# Lifetime of an ECC-protected block RAM with and without scrubbing

## Problem

An FPGA block RAM stores 36 kbit (1 kbit = $2^{10}$ bits) in words of $n$ = 72 bits, check bits included. A single-error-correcting (SEC) code protects each word: one wrong bit is corrected at read-out, two wrong bits in the same word are not correctable.

The block holds fixed data during a particle-beam test. The model is as follows.

- Each correct bit is upset independently at the assumed rate $s$ = 10⁻⁸ s⁻¹.
- An upset bit stays wrong until it is rewritten. Ordinary reads do not write corrected data back.
- All bits are correct at $t=0$.
- A scrub reads every word, corrects it and writes it back. Its duration is set to zero.

Failure means the first moment at which any word contains two wrong bits. Find

1. the mean time to failure $M_0$ without scrubbing,
2. the failure rate $\lambda$ and mean time to failure $M_s$ with a scrub every $T$ = 100 s,
3. the scrub period that gives a mean time to failure of 10⁷ s.

Use 1 h = 3600 s.

## Solution

### Survival of one word

The number of words is

$W$ = 36 × $2^{10}$ bits / (72 bits per word) = 512 words.

At time $t$ a given bit is still correct with probability $e^{-st}$. A word survives if it has no wrong bit or one wrong bit:

$$
S(t)=e^{-nst}+n\left(1-e^{-st}\right)e^{-(n-1)st}
= n\,e^{-(n-1)st}-(n-1)\,e^{-nst}.
$$

For $nst\ll 1$ the linear terms cancel, which leaves

$$
S(t)= 1-\frac{n(n-1)}{2}\,(st)^2+O\!\left((st)^3\right).
$$

The coefficient is the number of bit pairs in a word. The words are independent, so the block survives with probability $R(t)=S(t)^W$. With the number of same-word pairs in the whole block,

$$
A=\frac{W\,n(n-1)}{2},
$$

the leading term is $R(t)\approx e^{-A s^2t^2}$.

This form holds for many words. In the scaled time $y=st\sqrt{A}$, the cubic term contributes to $\ln R$ an amount proportional to $W y^3/A^{3/2}$. At fixed $n$ and $y$ this falls as $W^{-1/2}$.

Here $A$ = 512 × 72 × 71 / 2 = 1.31 × 10⁶, a pure number.

### 1. Without scrubbing

The mean time to failure is the integral of the survival probability:

$$
M_0=\int_0^\infty R(t)\,dt\approx\int_0^\infty e^{-As^2t^2}\,dt
=\frac{1}{2s}\sqrt{\frac{\pi}{A}}
=\frac{1}{s}\sqrt{\frac{\pi}{2W\,n(n-1)}} .
$$

Replacing $n-1$ by $n$ gives the compact form

$$
M_0\approx\frac{1}{ns}\sqrt{\frac{\pi}{2W}} .
$$

The form with $n(n-1)$ gives

$M_0$ = ½ × √(π / 1.31 × 10⁶) / (10⁻⁸ s⁻¹) = 7.75 × 10⁴ s = **21.5 h**.

The compact form gives 21.4 h. Numerical integration of the full $R(t)=S(t)^W$ gives 22.0 h, so the formula with $n(n-1)$ lies 2.3 % below the full model.

### 2. With scrubbing

Each scrub of a surviving block restores the all-correct state. The block survives $k$ complete periods with probability $R(T)^k$, and then the same survival curve starts again. Summing the contributions of all periods gives

$$
M_s=\sum_{k=0}^{\infty}R(T)^k\int_0^T R(t)\,dt
=\frac{\int_0^T R(t)\,dt}{1-R(T)} .
$$

For $nsT\ll1$ and $A(sT)^2\ll1$, the numerator tends to $T$ and the denominator to $A s^2T^2$. Hence

$$
\lambda=\frac{1}{M_s}\approx A s^2T=\frac{W\,n(n-1)\,s^2\,T}{2}.
$$

Both conditions can be checked with the data:

- $nsT$ = 72 × 10⁻⁸ s⁻¹ × 100 s = 7.20 × 10⁻⁵
- $A(sT)^2$ = 1.31 × 10⁻⁶

The failure rate is

$\lambda$ = 1.31 × 10⁶ × (10⁻⁸ s⁻¹)² × 100 s = **1.31 × 10⁻⁸ s⁻¹**,

and the mean time to failure is

$M_s=1/\lambda$ = 7.64 × 10⁷ s = **2.12 × 10⁴ h**.

Scrubbing therefore lengthens the mean time to failure by a factor $M_s/M_0$ = 986.

### 3. Scrub period for a required lifetime

Solving $M_s=1/(As^2T)$ for the period gives

$$
T=\frac{1}{A s^2 M_s}.
$$

For $M_s$ = 10⁷ s,

$T$ = 1 / [1.31 × 10⁶ × (10⁻⁸ s⁻¹)² × 10⁷ s] = **764 s**.

At this period $A(sT)^2$ = 7.64 × 10⁻⁵ and $nsT$ = 5.50 × 10⁻⁴, so the small-probability conditions still hold.

The mean time to failure $M_s$ is plotted against the scrub period $T$ for 512 words of 72 bits and $s$ = 10⁻⁸ s⁻¹, from the full $R(t)=S(t)^W$ and from the approximation $1/(As^2T)$. The two curves coincide at short periods. When $T$ becomes comparable with $M_0$ they separate, and the full result levels off at the lifetime without scrubbing, 7.93 × 10⁴ s, while the approximation keeps falling.

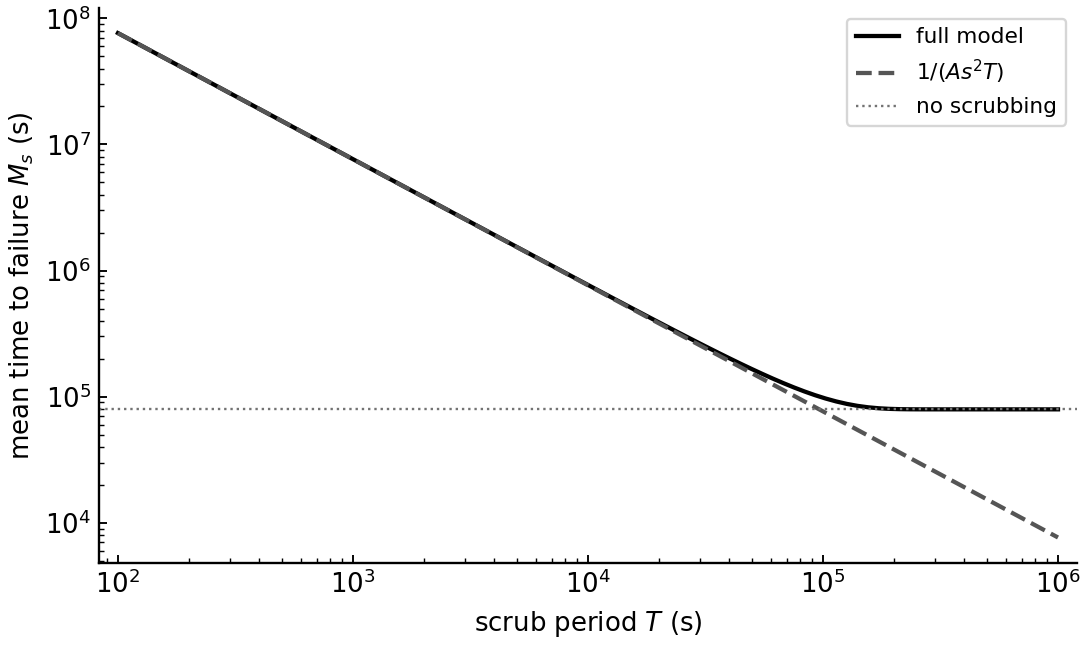

### How the results scale

Without scrubbing, $M_0\propto 1/(s\sqrt{W})$ at fixed $n$: four times as many words halve the lifetime. With scrubbing, $M_s\propto 1/(W s^2T)$: four times as many words divide the lifetime by four, and a scrub period half as long doubles it. Doubling the upset rate halves $M_0$ but divides $M_s$ by four.